## Appendix: Longitudinal and transverse exchange of the relativistic electron gas

**Conventions.** The gas is unpolarised and uniform, and negative-energy states are excluded (no-pair exchange). With $e^2=q_e^2/4\pi\varepsilon_0$, the exchange energy per electron is $-\frac{3e^2k_F}{4\pi}\Phi$, where $\Phi=\Phi_L+\Phi_T$ in Coulomb gauge. Set

$$\beta=\frac{\hbar k_F}{mc},\quad \eta=\sqrt{1+\beta^2},\quad s=\operatorname{arsinh}\beta,\quad J=\frac{\eta}{\beta}-\frac{s}{\beta^2}.$$

Momenta $\mathbf p,\mathbf k$ are in units of $\hbar k_F$, $\mathbf q=\mathbf p-\mathbf k$, $\epsilon_p=\sqrt{1+\beta^2p^2}$, $\omega=(\epsilon_p-\epsilon_k)/\beta$, and

$$\langle f\rangle=\frac1{4\pi^2}\int_{p<1}\!\int_{k<1}\frac{f}{q^2}\,d^3p\,d^3k,\qquad \langle1\rangle=1.$$

With positive-energy projectors $\Lambda$, the spin sums are $T_0=\frac12\mathrm{Tr}\,\Lambda_p\Lambda_k$ and $T_{ij}=\frac12\mathrm{Tr}\,\alpha_i\Lambda_p\alpha_j\Lambda_k$. Repeated indices are summed. Then $\Phi_L=\langle T_0\rangle$.

### Wrong attempt

**This attempt is wrong.** Take the Gaunt interaction $-e^2\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2/r$ as the full transverse term:

$$\Phi_T\overset{\text{wrong}}{=}-\langle T_{ii}\rangle .\tag{W}$$

The trace gives

$$T_{ii}=\frac12\left[3-\frac{3+\beta^2\mathbf p\cdot\mathbf k}{\epsilon_p\epsilon_k}\right]=\frac{\beta^2}{2}\left(p^2+k^2+\frac{q^2}{2}\right)+O(\beta^4).$$

With $\langle p^2+k^2\rangle=\frac{10}9$ and $\langle q^2\rangle=\frac49$, the wrong answer is $\Phi_T=-\frac23\beta^2+\dots$

### Symptom

Since $T_0=1-\beta^2q^2/4+O(\beta^4)$, $\Phi_L=1-\frac19\beta^2+\dots$ The sum is then $1-\frac79\beta^2$, whereas the covariant total derived below is $1-\frac23\beta^2$.

### Faulty line

Line (W) omits the transverse projector $\delta_{ij}-q_iq_j/q^2$. The correct expression is

$$\Phi_T=-\left\langle\frac{q^2}{q^2-\omega^2}\left(T_{ii}-\frac{q_iq_jT_{ij}}{q^2}\right)\right\rangle,\qquad q_iq_jT_{ij}=\omega^2T_0 .$$

The second relation is current conservation.

### Mended derivation

**Order $\beta^2$.** Here $\omega^2T_0=\frac{\beta^2}4(p^2-k^2)^2+O(\beta^4)$. The angular integral $\int_{-1}^1(p^2-k^2)^2q^{-4}d\mu=2$, with $\mu$ the cosine between $\mathbf p$ and $\mathbf k$, gives $\langle(p^2-k^2)^2/q^2\rangle=\frac49$. The missing term is therefore $+\frac19\beta^2$, and

$$\Phi_T=-\tfrac23\beta^2+\tfrac19\beta^2+\dots=-\tfrac59\beta^2+\dots$$

Because $|\omega|\le\beta q$, retardation in the denominator enters at $\beta^4$. The Breit interaction, which drops it, thus reproduces this order.

**Longitudinal part.** Use $T_0=[(\epsilon_p+\epsilon_k)^2-\beta^2q^2]/(4\epsilon_p\epsilon_k)$, integrate over angles, and put $x=\beta p$, $y=\beta k$, $\epsilon_x=\sqrt{1+x^2}$:

$$\beta^4\Phi_L=\frac12\int_0^\beta\!\!\int_0^\beta\frac{dx\,dy}{\epsilon_x\epsilon_y}\left[xy(\epsilon_x+\epsilon_y)^2\ln\left|\frac{x+y}{x-y}\right|-2x^2y^2\right].$$

Differentiate with respect to $\beta$ and integrate the logarithm by parts, using $\int_0^\beta dy/(\eta+\epsilon_y)=s-(\eta/\beta)\ln\eta$:

$$\frac{d(\beta^4\Phi_L)}{d\beta}=\frac43\beta^3+\frac{4\beta^2s}{3\eta}+\frac83\beta^2\eta s-\frac83\beta\eta^2\ln\eta .$$

Integration from zero yields

$$\boxed{\Phi_L=\frac56+\frac1{3\beta^2}+\frac{2\eta s}{3\beta}-\frac{2\eta^4}{3\beta^4}\ln\eta-\frac{J^2}2}$$

which tends to $\frac13+\frac23\ln2$ as $\beta\to\infty$.

**Total.** Current conservation combines both parts into

$$\Phi=\left\langle\frac{q^2(T_0-T_{ii})}{q^2-\omega^2}\right\rangle,\qquad T_0-T_{ii}=\frac{1-\frac12\beta^2(q^2-\omega^2)}{\epsilon_p\epsilon_k}.$$

The second term of the numerator gives $-J^2/2$. For the first, put $\beta p=\sinh t$, $\beta k=\sinh t'$:

$$\frac2{\beta^4}\int_0^s\!\!\int_0^s\sinh t\,\sinh t'\ln\left|\frac{\sinh\frac{t+t'}2}{\sinh\frac{t-t'}2}\right|dt\,dt'=1-J^2,$$

because the $s$-derivative of the double integral, including its factor 2, is $4s\sinh^2s$. Hence

$$\boxed{\Phi=1-\tfrac32J^2,\qquad \Phi_T=\Phi-\Phi_L}$$

The plot below shows the closed forms of $\Phi_L$, $\Phi_T$ and their sum $\Phi$ against $\beta$. The longitudinal part stays positive, while the negative transverse part grows in magnitude until the two cancel at $\beta=2.53$. Beyond this point $\Phi$ is negative, so the exchange energy is positive.

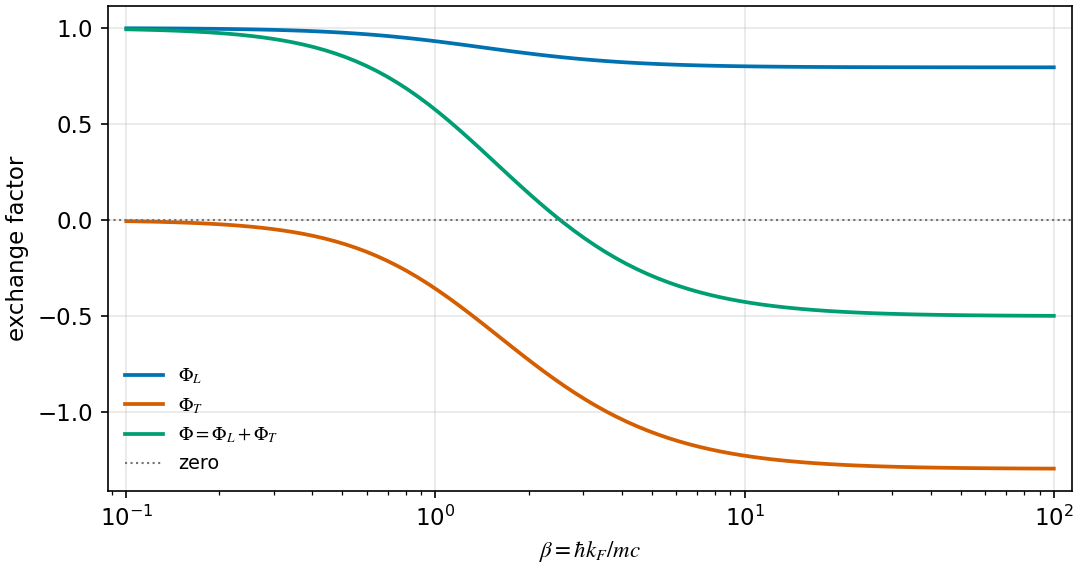

### Size of the error: a model tungsten L shell

Spread the 8 L electrons of tungsten ($Z=74$) uniformly over a sphere, with an assumed screening of 4 charges. The assumed radius is $4a_0/Z_{\rm eff}$, with $Z_{\rm eff}=Z-4$, where the nonrelativistic hydrogenic 2p radial density peaks. This gives a radius of 3.02 pm and $\beta=0.490$.

| Quantity in the model | Value |
|---|---|
| $\Phi_L$, closed form | 0.977 |
| $\Phi_T$, closed form | −0.117 |
| $\Phi_T$, order $\beta^2$, correct | −0.133 |
| $\Phi_T$, order $\beta^2$, Gaunt alone | −0.160 |

At order $\beta^2$ the slip enlarges the transverse part by a factor $\frac65$. It raises the model shell's exchange energy by $8\cdot\frac{3e^2k_F}{4\pi}\cdot\frac{\beta^2}9=93.2$ eV.